# Buckling of a supported capacitor electrode under mismatch strain: limits and scaling

## Model and conventions

A straight, linearly elastic electrode of length $L$ stands between a clamped base and a support lattice. Its compressive mismatch strain $e_m>0$ is the excess of its free length over the available spacing, divided by $L$. The compressive force $P$ is positive. Strains and slopes are small, shear deformation is left out, and the cross-section keeps its shape. The support blocks sideways motion.

The example is a model metal pillar of diameter $d$ = 20 nm, free of stress before it is heated by $\Delta T$ = 400 K. Its thermal expansion coefficient is assumed to exceed that of the surrounding frame by $\Delta\alpha$ = 5 × 10⁻⁶ K$^{-1}$. To first order in strain, $e_m=\Delta\alpha\,\Delta T$ = 0.00200.

## What dimensional analysis gives

With a rigid support, the critical length $L_0$ of a solid pillar can depend on $d$, $e_m$ and Young's modulus $E$. Of these four quantities, $E$ alone contains the dimension of force, so it cannot enter a dimensionless group:

$$\frac{L_0}{d}=f(e_m).$$

Beam theory supplies $f$. Let $A$ be the cross-sectional area, $I$ its second moment and $r^2=I/A$. The deflection $w(z)$ obeys

$$EI\,w''''+P\,w''=0,\qquad P=EA\,e_m .$$

Division by $EI$ leaves $w''''+k^2w''=0$ with $k^2=e_m/r^2$. Thus $L$, $r$ and $e_m$ enter through the single number $x=kL=L\sqrt{e_m}/r$, and $L_0\propto r\,e_m^{-1/2}$.

## The rigid limit

The clamped base, $w(0)=w'(0)=0$, leaves

$$w=a_1(1-\cos kz)+a_2(kz-\sin kz).$$

The conditions $w(L)=w'(L)=0$ have a nonzero solution when

$$g(x)\equiv 2-2\cos x-x\sin x=0 .$$

With $y=x/2$, this function factors as $g=4\sin y\,(\sin y-y\cos y)$. Both factors are positive for $0<y<\pi$, since the second starts from zero and has derivative $y\sin y$. The lowest positive root is therefore $x=2\pi$, and

$$L_0=\frac{2\pi r}{\sqrt{e_m}} .$$

For a solid round pillar $r=d/4$, so it buckles once

$$\frac Ld>\frac{L_0}{d}=\frac{\pi}{2\sqrt{e_m}} .$$

The model pillar has $L_0/d$ = 35.1 and $L_0$ = 702 nm. Because $L_0\propto d\,(\Delta\alpha\,\Delta T)^{-1/2}$, a fourfold temperature change halves the critical length.

## Tube: from a narrow bore to a thin wall

For outer diameter $d_o$ and inner diameter $d_i$, $r=\sqrt{d_o^2+d_i^2}/4$. With $\rho=d_i/d_o$,

$$\frac{L_0}{d_o}=\frac{\pi}{2\sqrt{e_m}}\sqrt{1+\rho^2}.$$

The two ends of the range are:

- **Narrow bore, $\rho\to0$:** $\sqrt{1+\rho^2}\approx1+\rho^2/2$. The correction is quadratic.
- **Thin wall, $\rho\to1$:** with wall thickness $t=(d_o-d_i)/2$, $\sqrt{1+\rho^2}\approx\sqrt2\,(1-t/d_o)=(1+\rho)/\sqrt2$. The correction is linear in the wall thickness.

The first form is an upper bound, because its square exceeds $1+\rho^2$ by $\rho^4/4$. The second is a lower bound, because $2(1+\rho^2)-(1+\rho)^2=(1-\rho)^2\ge0$. The gap between them is smallest where its derivative $\rho-1/\sqrt2$ vanishes. This places the handover at $\rho=1/\sqrt2$, where the gap is 0.0429.

A tube with $d_o$ = 20 nm and $d_i$ = 16 nm under the same mismatch has $L_0$ = 900 nm.

## A support that yields along the axis

Let the support act as an axial spring of stiffness $\beta$ per pillar, with rotation still blocked. The mismatch is shared between pillar and spring:

$$e_mL=\frac{PL}{EA}+\frac{P}{\beta} .$$

Buckling still requires $P=4\pi^2EI/L^2$. For the solid pillar, write the new critical length as $L_c=\lambda L_0$. Substitution gives

$$\lambda^3=\lambda+\kappa,\qquad \kappa=\frac{EA}{\beta L_0}=\frac{E\,d\sqrt{e_m}}{2\beta}.$$

Young's modulus returns because $\beta$ also contains force, which permits the group $\beta/(Ed)$. Since $\lambda^3-\lambda$ rises from zero for $\lambda>1$, there is one positive root.

**Stiff support, $\kappa\to0$.** Inserting $\lambda=1+b_1\kappa+b_2\kappa^2$ and matching powers gives $3b_1=b_1+1$ and $3b_2+3b_1^2=b_2$. Hence

$$\lambda\approx1+\frac{\kappa}{2}-\frac{3\kappa^2}{8}.$$

**Soft support, $\kappa\to\infty$.** The balance $\lambda^3\approx\kappa$ gives the leading term, and the term $\lambda$ on the right gives its correction:

$$\lambda\approx\kappa^{1/3}+\frac{1}{3}\kappa^{-1/3}.$$

The leading terms $1$ and $\kappa^{1/3}$ meet at $\kappa=1$, where the cubic gives $\lambda$ = 1.32. In the soft limit,

$$L_c^3\to\left(\frac{\pi d}{2}\right)^3\frac{E\,d}{2\beta\,e_m}.$$

For the model pillar, take an assumed $E$ = 400 GPa and an assumed $\beta$ = 500 N/m. Then $\kappa$ = 0.358, on the stiff side. The last column below varies one parameter at a time until $\kappa=1$.

The axial compliance $\kappa$ is varied in the plot of the critical length $\lambda=L_c/L_0$ for a solid pillar with blocked rotation. The root of the full cubic leaves the stiff limit $\lambda=1$ and approaches the soft-support term $\kappa^{1/3}$ from above. At the model pillar's $\kappa$ = 0.358 it gives $\lambda$ = 1.15.

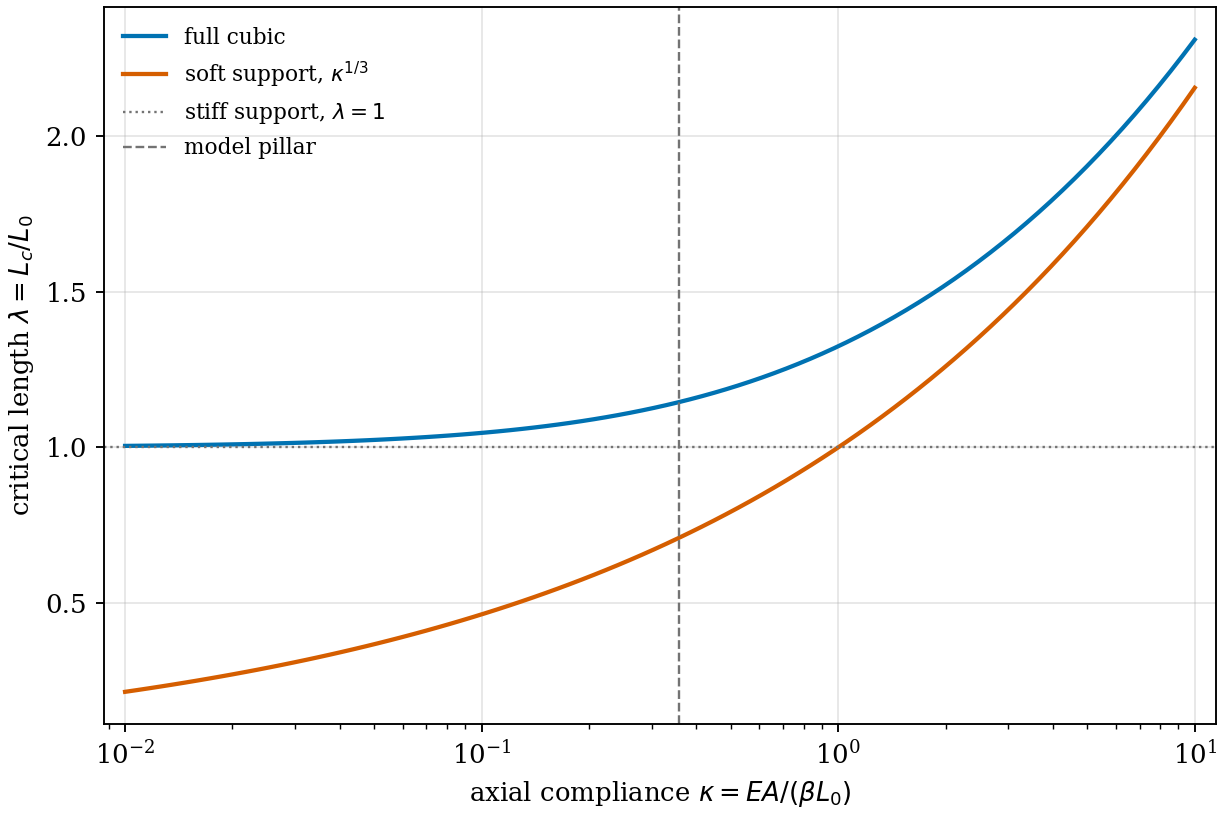

| Parameter | $L_c$, stiff side | $L_c$, soft side | Crossover | Model value |
|---|---|---|---|---|
| $e_m$ | $e_m^{-1/2}$ | $e_m^{-1/3}$ | $(2\beta/Ed)^2$ | 0.0156 |
| $d$ | $d$ | $d^{4/3}$ | $2\beta/(E\sqrt{e_m})$ | 55.9 nm |
| $\beta$ | $\beta^0$ | $\beta^{-1/3}$ | $Ed\sqrt{e_m}/2$ | 179 N/m |
| $E$ | $E^0$ | $E^{1/3}$ | $2\beta/(d\sqrt{e_m})$ | 1120 GPa |

## A support that rotates

Now keep the support axially rigid but let it resist rotation with stiffness $\gamma$, in moment per radian. The top condition becomes $EI\,w''(L)=-\gamma\,w'(L)$, together with $w(L)=0$. At the critical length $L_c=\lambda L_0$, with $x=2\pi\lambda$, these conditions give

$$h(x)+\frac{q}{2\pi}\,g(x)=0,\qquad h(x)=\sin x-x\cos x,$$

$$q=\frac{\gamma L_0}{EI}=\frac{4}{\sqrt{e_m}}\,\frac{8\gamma}{E\,d^3} .$$

**Free rotation, $q\to0$.** The first positive root of $h$ is $x_0$ = 4.493, so $\lambda\to x_0/2\pi$ = 0.715. Let $\sigma=\sqrt{1+x_0^2}$. At this root $\cos x_0=-1/\sigma$, which gives $h'(x_0)=-x_0^2/\sigma$ and $g(x_0)=(1+\sigma)^2/\sigma$. Linearising,

$$\lambda\approx\frac{x_0}{2\pi}+\frac{(1+\sigma)^2}{4\pi^2x_0^2}\,q .$$

**Blocked rotation, $q\to\infty$.** Near $x=2\pi$, $h\approx-2\pi$ and $g\approx2\pi(2\pi-x)$, so

$$\lambda\approx1-\frac1q .$$

Between $x_0$ and $2\pi$, $-h$ rises and $g$ falls, because $h'=x\sin x<0$ and $g'=h<0$. The ratio $-h/g$ therefore rises from zero without bound, and each $q>0$ has one root in this interval. Define the crossover as the value of $q$ that puts $\lambda$ midway between its limits. It is $q_*$ = 5.27.

With an assumed $\gamma$ = 10⁻¹³ N m per radian, the model pillar has $q$ = 22.4, on the blocked side. Raising $d$ alone brings it to the crossover at 32.4 nm; raising $e_m$ alone does so at 0.0361.

## Both compliances together

Let the axial and rotational springs act independently. The axial spring reduces the force, so that

$$x=\frac{2\pi\lambda}{\sqrt{1+\kappa/\lambda}},\qquad x\,h(x)+q\lambda\,g(x)=0 .$$

For small $\kappa$ and small $1/q$, the second equation gives $x\approx2\pi(1-1/q)$, while the first gives $x\approx2\pi(\lambda-\kappa/2)$. Therefore

$$\frac{L_c}{L_0}\approx1+\frac\kappa2-\frac1q
=1+\frac{E\,d\sqrt{e_m}}{4}\left(\frac{1}{\beta}-\frac{d^2}{8\gamma}\right).$$

Axial compliance raises the critical length and rotational compliance lowers it. Both corrections grow as $\sqrt{e_m}$, so their first-order balance is independent of mismatch and modulus. They cancel at

$$d=\sqrt{\frac{8\gamma}{\beta}},$$

which is 40 nm for the assumed springs. The model pillar is thinner, so its net first-order correction is positive.

| Support in the model | $L_c/L_0$ | $L_c$ (nm) |
|---|---|---|
| Rigid | 1 | 702 |
| Axial spring | 1.15 | 805 |
| Rotational spring | 0.956 | 672 |
| Both, full equations | 1.11 | 777 |
| Both, first order | 1.13 | 797 |

## Beyond the threshold

Return to the rigid support and the solid pillar. The first buckled mode is

$$w=\frac a2\left(1-\cos\frac{2\pi z}{L}\right),$$

where $a$ is the deflection at mid-height. Bending takes up the strain

$$\frac1{2L}\int_0^L w'^2\,dz=\frac{\pi^2a^2}{4L^2}.$$

The mode requires $P=4\pi^2EI/L^2$, so the remaining compressive strain stays at $e_c=\pi^2d^2/(4L^2)$. Equating $e_m-e_c$ to the bending term gives

$$a=d\sqrt{\frac{e_m}{e_c}-1}=d\sqrt{\left(\frac L{L_0}\right)^2-1}.$$

Two regimes follow:

- **Just above threshold:** with $\delta=L/L_0-1\ll1$, $a\approx d\sqrt{2\delta}\,(1+\delta/4)$. The slope $da/dL$ diverges at the threshold.
- **Far above threshold:** for $L\gg L_0$, $a\approx(2L\sqrt{e_m}/\pi)\,[1-L_0^2/(2L^2)]$. The leading term no longer contains $d$.

The crossover can be set where compression and bending each take half the mismatch. Then $e_m=2e_c$, $L=L_0\sqrt2$ and $a=d$. For the model pillar this length is 993 nm.

At a length of 1000 nm, the pillar buckles after a temperature rise of

$$\Delta T_c=\frac{\pi^2d^2}{4L^2\,\Delta\alpha},$$

which is 197 K. At the full rise of 400 K its mid-height deflection is 20.3 nm.